Dear colleague,

The radius $2\pi/\beta$ of the bare series and the cost estimate for its conformal resummation come from the Hubbard atom, so they assume that the hopping $t$ vanishes. I will show you where this assumption enters, bound the first correction, and evaluate the bound for a square-lattice Hubbard model of the kind you have in mind for La₂CuO₄. The outcome is that hopping lowers the convergence radius of the resummed series by an amount at least of order $\sqrt{\beta t}$.

**Model and conventions**

Take

$$H=K+\sum_i\Big[Un_{i\uparrow}n_{i\downarrow}-\frac U2(n_{i\uparrow}+n_{i\downarrow})\Big],\qquad K=-t\sum_{\langle ij\rangle,\sigma}\big(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\big),$$

with $t\ge0$, $\beta=1/k_BT$ and $Z=\mathrm{Tr}\,e^{-\beta H}$. The chemical potential $U/2$ is included in $H$ and fixes half filling. The lattice is finite and bipartite, with $M$ sites of $q$ neighbours each, hence $qM/2$ bonds. A periodic square lattice with an even side of at least 4 has $q=4$, and a dimer, two sites joined by one bond, has $q=1$. All expansions in $t$ are taken at fixed $M$.

I use the variables

$$x=\frac{\beta U}{4},\qquad b=\beta t,\qquad \xi=U^2,$$

and the series I discuss is that of

$$F=\frac1M\ln\big(Ze^{-Mx}\big),$$

which gives the grand potential per site as $-(F+x)/\beta$.

A particle–hole transformation of one spin species, with opposite signs on the two sublattices, shows that $Ze^{-Mx}$ is even in $U$. Changing the sign of all operators on one sublattice shows that it is even in $t$. Being the trace of the exponential of a finite matrix, it is then an entire function of $\xi$. The singularities of $F$ are therefore the zeros of $Z$ at complex coupling.

**Where zero hopping enters**

At $t=0$ each site has the levels $0,-U/2,-U/2,0$, so $Z=z^M$ with

$$z=2\big(1+e^{\beta U/2}\big)=4e^x\cosh x .$$

The zeros lie at $U=\pm2\pi i(2k+1)/\beta$, with $k=0,1,\dots$, and the bare series in $U$ has the radius $U_c=2\pi/\beta$. In the $\xi$ plane the zeros lie at $-(2k+1)^2R$, where $R=(2\pi/\beta)^2$.

The resummation re-expands $F$ in powers of $w$, defined by

$$\xi=\frac{4Rw}{(1-w)^2},\qquad w=\frac{\sqrt\zeta-1}{\sqrt\zeta+1},\qquad \zeta=1+\frac{\xi}{R},\qquad \mathrm{Re}\sqrt\zeta\ge0 .$$

This maps the unit disc one-to-one onto the $\xi$ plane cut along $\xi\le-R$, and the unit circle onto the cut. Every real $U$ has $0\le w<1$. The coefficient of $w^N$ requires the bare series through $U^{2N}$. I keep this map, with the atomic $R$, when hopping is switched on.

Write the convergence radius in $w$ as $\rho=e^{-\gamma}$. For $|w|<\rho$ the error after $N$ orders falls as $(|w|/\rho)^N$; here and below I omit factors that vary more slowly than exponentially in $N$. An error $\epsilon$ then takes

$$N=\frac{\ln(1/\epsilon)}{\ln(1/|w|)-\gamma}$$

orders. Assume that the sum through order $N$ can be evaluated to a statistical error $\epsilon$ at a cost of at most $C^N/\epsilon^2$, with $C>1$. The cost is then at most $\epsilon^{-p}$, with

$$p=2+\frac{\ln C}{\ln(1/|w|)-\gamma}.\tag{1}$$

For the atom all zeros lie on the cut, so their images lie on the unit circle and $\gamma=0$. This gives the error $|w|^N$ and the exponent $2+\ln C/\ln(1/|w|)$ for every real $U$, and it is the step that uses $t=0$. A zero that leaves the cut has its image inside the disc and makes $\gamma$ positive.

The wrong-branch convergence of the bold series does not use this step. In the one-point model the full propagator is $y=y_0/(1+V/2)$, with bare propagator $y_0$, coupling $u$ and $V=uy_0^2>0$. The ratio $r=y/y_0$ obeys $r(1-r)=v/2$, where $v=uy^2=V/(1+V/2)^2\le1/2$. The bold series, in powers of $v$, starts from $r=1$ and converges to $(1+\sqrt{1-2v})/2\ge1/2$. For $V>2$ the physical ratio is below $1/2$, so the series returns the other root, $1-r$. The bounds I derive next concern the bare series and its conformal resummation.

**Second order in the hopping**

Expand $\ln Z$ in $K$ about the decoupled atoms. In second order a hop must be undone on the same bond with the same spin, so the bonds contribute additively. Each contribution factorises into two atomic correlation functions. For $0<\tau<\beta$ the four atomic levels give

$$g(\tau)=\langle c_\sigma(\tau)c_\sigma^\dagger(0)\rangle=\langle c^\dagger_\sigma(\tau)c_\sigma(0)\rangle=\frac{e^{U\tau/2}+e^{U(\beta-\tau)/2}}{z}.$$

Two spins and two directions give $\langle K(\tau)K(0)\rangle=4t^2g(\tau)^2$ per bond. The second-order term of $\ln Z$ is $(\beta/2)\int_0^\beta\langle K(\tau)K(0)\rangle\,d\tau$, so one bond adds

$$2\beta t^2\int_0^\beta g^2\,d\tau=b^2f(x),\qquad f(x)=\frac{1+\sinh(2x)/(2x)}{4\cosh^2x}.$$

Hence

$$F=\ln(4\cosh x)+\frac q2\,b^2f(x)+O(b^4).\tag{2}$$

To display the poles of $f$, transform $g$ to the Matsubara frequencies $\omega_n=(2n+1)\pi/\beta$:

$$G(i\omega_n)=-\int_0^\beta e^{i\omega_n\tau}g(\tau)\,d\tau=\frac{-i\omega_n}{\omega_n^2+U^2/4}.$$

Parseval's theorem for real $U$, followed by analytic continuation, gives

$$f=4\sum_{k=0}^\infty\frac{\nu_k^2}{(\nu_k^2+4x^2)^2},\qquad \nu_k=(2k+1)\pi .$$

Since $\pi^2+4x^2=\pi^2\zeta$, the term $k=0$ equals $4/(\pi^2\zeta^2)$, and the other terms are analytic near $\zeta=0$. The correction thus has a double pole, and no simple pole, at the first atomic zero.

**Where the zeros go**

At $t=0$ the point $\zeta=0$ is an $M$-fold zero of $Z$, and the next zero is at $\zeta=-8$. By Rouché's theorem the circle $|\zeta|=1/2$ still encloses $M$ zeros $\zeta_j$ for small $b$, and they tend to 0 as $b\to0$. Let an overbar denote the mean over these zeros. On the circle,

$$F=\overline{\ln(\zeta-\zeta_j)}+A(\zeta)=\ln\zeta-\sum_{n=1}^\infty\frac{\overline{\zeta_j^{\,n}}}{n\,\zeta^n}+A(\zeta),$$

where $A$ is analytic inside. Equation (2) holds on the same circle, and its term of order $b^2$ contains the single negative power $2qb^2/(\pi^2\zeta^2)$. Comparing coefficients gives

$$\overline{\zeta_j}=O(b^4),\qquad \overline{\zeta_j^2}=-\frac{4qb^2}{\pi^2}+O(b^4),\tag{3}$$

and all higher moments are $O(b^4)$.

Real numbers cannot have a negative mean square. Some zeros therefore leave the real $\xi$ axis, and with it the cut, by a distance at least of first order in $b$, although (2) has no first-order term. For the dimer, (3) fixes both zeros:

$$\zeta_\pm=\pm\frac{2ib}{\pi}+O(b^3).$$

In the upper half of the $U$ plane they lie at $U=2\pi i/\beta\pm2t$ to first order in $t$.

**Correction to the bare radius**

The zeros have the moduli $|U_j|=(2\pi/\beta)\,|1-\zeta_j|^{1/2}$. Expanding the logarithm and using (3),

$$\overline{\ln|1-\zeta_j|}=-\mathrm{Re}\Big(\overline{\zeta_j}+\tfrac12\overline{\zeta_j^2}+\dots\Big)=\frac{2qb^2}{\pi^2}+O(b^4).$$

The smallest modulus cannot exceed the geometric mean, so

$$U_c\le\frac{2\pi}{\beta}\Big[1+\frac{qb^2}{\pi^2}+O(b^4)\Big].\tag{4}$$

The two zeros of the dimer are complex conjugates in $\xi$ and have equal moduli, so for the dimer (4) is an equality.

**Correction to the resummed series**

The first atomic zero sits at the tip of the cut, where $w+1\simeq2\sqrt\zeta$. A displacement of order $b$ in $\zeta$ thus becomes one of order $\sqrt b$ in $w$. From $|1\pm\sqrt\zeta|^2=1+|\zeta|\pm2\,\mathrm{Re}\sqrt\zeta$, the image $w_j$ of a zero obeys

$$\ln\frac1{|w_j|}=\operatorname{artanh}\frac{2\,\mathrm{Re}\sqrt{\zeta_j}}{1+|\zeta_j|},\tag{5}$$

and $\gamma$ is at least as large as each of these values.

The two moments in (3) suffice to bound the largest real part. Let $m$ be the largest of the numbers $|\zeta_j|+\mathrm{Re}\,\zeta_j=2(\mathrm{Re}\sqrt{\zeta_j})^2$. Squaring $|\zeta_j|\le m-\mathrm{Re}\,\zeta_j$ gives

$$(\mathrm{Im}\,\zeta_j)^2\le m^2-2m\,\mathrm{Re}\,\zeta_j .$$

The left side is at least $-\mathrm{Re}(\zeta_j^2)$. Averaging over the zeros and inserting (3) yields $m^2\ge4qb^2/\pi^2+O(b^4)$. At least one zero therefore has $\mathrm{Re}\sqrt{\zeta_j}\ge(\sqrt q\,b/\pi)^{1/2}$ to leading order. Since $\zeta_j\to0$, equation (5) gives, as $b\to0$,

$$\gamma\ge\gamma_0\,[1+o(1)],\qquad \gamma_0=2\Big(\frac{\sqrt q\,\beta t}{\pi}\Big)^{1/2}.\tag{6}$$

This is a lower bound on the first correction. On the square lattice $\gamma_0=\sqrt{8\beta t/\pi}$, whatever the value of $M$. The factor by which the error falls per order grows from $|w|$ to $|w|e^{\gamma}$, and the exponent (1) grows with it.

The resummed series also ceases to converge for all real $U$. Setting $w=e^{-\gamma}$ in the map gives $\xi=R/\sinh^2(\gamma/2)$, so the series diverges for $|U|$ above

$$U_{\max}=\frac{2\pi}{\beta\sinh(\gamma/2)}.\tag{7}$$

Inserting $\gamma_0$ gives an upper bound on $U_{\max}$, to leading order in $b$.

**The next term, for the dimer**

The dimer has the levels $0$ and $-U$, three times each, $-U/2\pm t$, four times each, and $-U/2\pm\sqrt{U^2/4+4t^2}$, once each. Therefore

$$Ze^{-2x}=6\cosh2x+8\cosh b+2\cosh\big(2\sqrt{x^2+b^2}\big).\tag{8}$$

The term of order $b^2$ in the logarithm of (8) is $b^2f(x)$, in agreement with (2). Inserting $\zeta_\pm$ into $\ln(1/|w|)=2\,\mathrm{Re}\,(\zeta^{1/2}+\zeta^{3/2}/3+\dots)$ gives

$$\ln\frac1{|w_\pm|}=2\sqrt{\frac b\pi}\,\Big[1-\frac{2b}{3\pi}+O(b^2)\Big].\tag{9}$$

These zeros attain the bound (6) at leading order. A dimer with hopping $2t$ has the same $qt^2$ as the square lattice with hopping $t$, and so the same moments (3) through order $b^2$ and the same $\gamma_0$.

Compared with the bound (4) on the bare radius, the bound $e^{-\gamma_0}$ on the radius in $w$ leaves its atomic value much faster: the first rises as $b^2$, while the second falls as $\sqrt b$. The figure shows both for $q=4$, keeping only the leading terms of (4) and (6) and dividing each radius by its atomic value. The third curve, $|w_\pm|$ from the two terms of (9) for the dimer of hopping $2t$, joins $e^{-\gamma_0}$ as $b\to0$ and lies somewhat above it at larger $b$, where the next term matters.

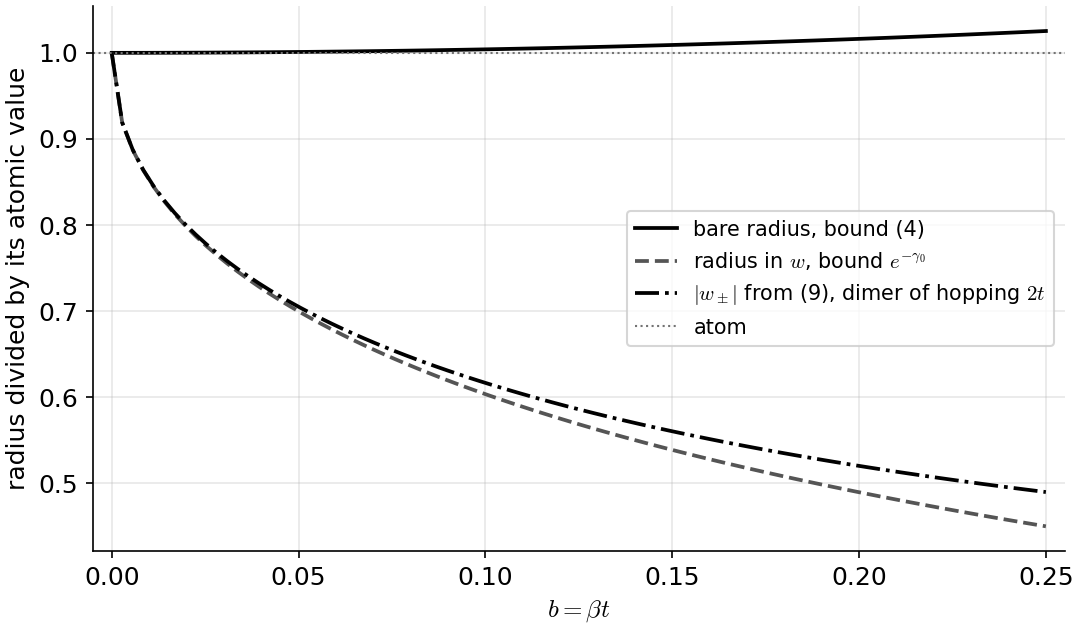

**Size on the square lattice**

I assume $t=$ 0.4 eV, $U=$ 3.2 eV and a cost factor $C=$ 10 per order in $w$. These are model parameters, so the numbers belong to the model and are not properties of La₂CuO₄. The premise of small $\beta t$ calls for $k_BT$ well above $t$. The table evaluates the leading terms of (4) and (6) with $q=4$, and its bounds are meant to that order.

| $k_BT$ (eV) | 6.4 | 3.2 | 1.6 |
|---|---|---|---|
| $b=\beta t$ | 0.0625 | 0.125 | 0.250 |
| Atomic bare radius $2\pi/\beta$ (eV) | 40.2 | 20.1 | 10.1 |
| Growth of $U_c$, at most (%) | 0.16 | 0.63 | 2.5 |
| $\gamma_0$ | 0.399 | 0.564 | 0.798 |
| Radius $\rho$ in $w$, at most | 0.671 | 0.569 | 0.450 |
| Error factor per order, atom | 0.00158 | 0.00625 | 0.0241 |
| Error factor with hopping, at least | 0.00235 | 0.0110 | 0.0536 |
| Exponent $p$, atom | 2.36 | 2.45 | 2.62 |
| Exponent $p$ with hopping, at least | 2.38 | 2.51 | 2.79 |
| $U_{\max}$, at most (eV) | 200 | 70.3 | 24.5 |

At $k_BT=$ 1.6 eV you can compare $\gamma_0=$ 0.798 with the dimer of hopping $2t$. The two terms of (9), with $b$ replaced by $2b$, give 0.713. Solving (8) numerically for its first pair of zeros gives 0.702. Jensen's formula, applied on the circle of radius $|w_\pm|^{1/2}$, shows that no further zero lies inside, so this last number is the dimer's $\gamma$. For that dimer the leading term is too large by 14%.

For the square lattice at this temperature, the bound (4) taken through order $b^2$ lies 2.5% above the atomic bare radius, while using the leading term $\gamma_0$ for $\gamma$ reduces the radius in $w$ from 1 to 0.45. With this value of $\gamma$, the assumed $U$ lies below $U_{\max}$, the error factor per order is more than twice the atomic estimate, and the exponent of the cost bound rises from 2.62 to 2.79. If you ask for an error $\epsilon=$ 10⁻⁶, the power $\epsilon^{-p}$ in the cost bound, again with $\gamma_0$ used for $\gamma$, is larger than its atomic value by a factor of about 10.

Best regards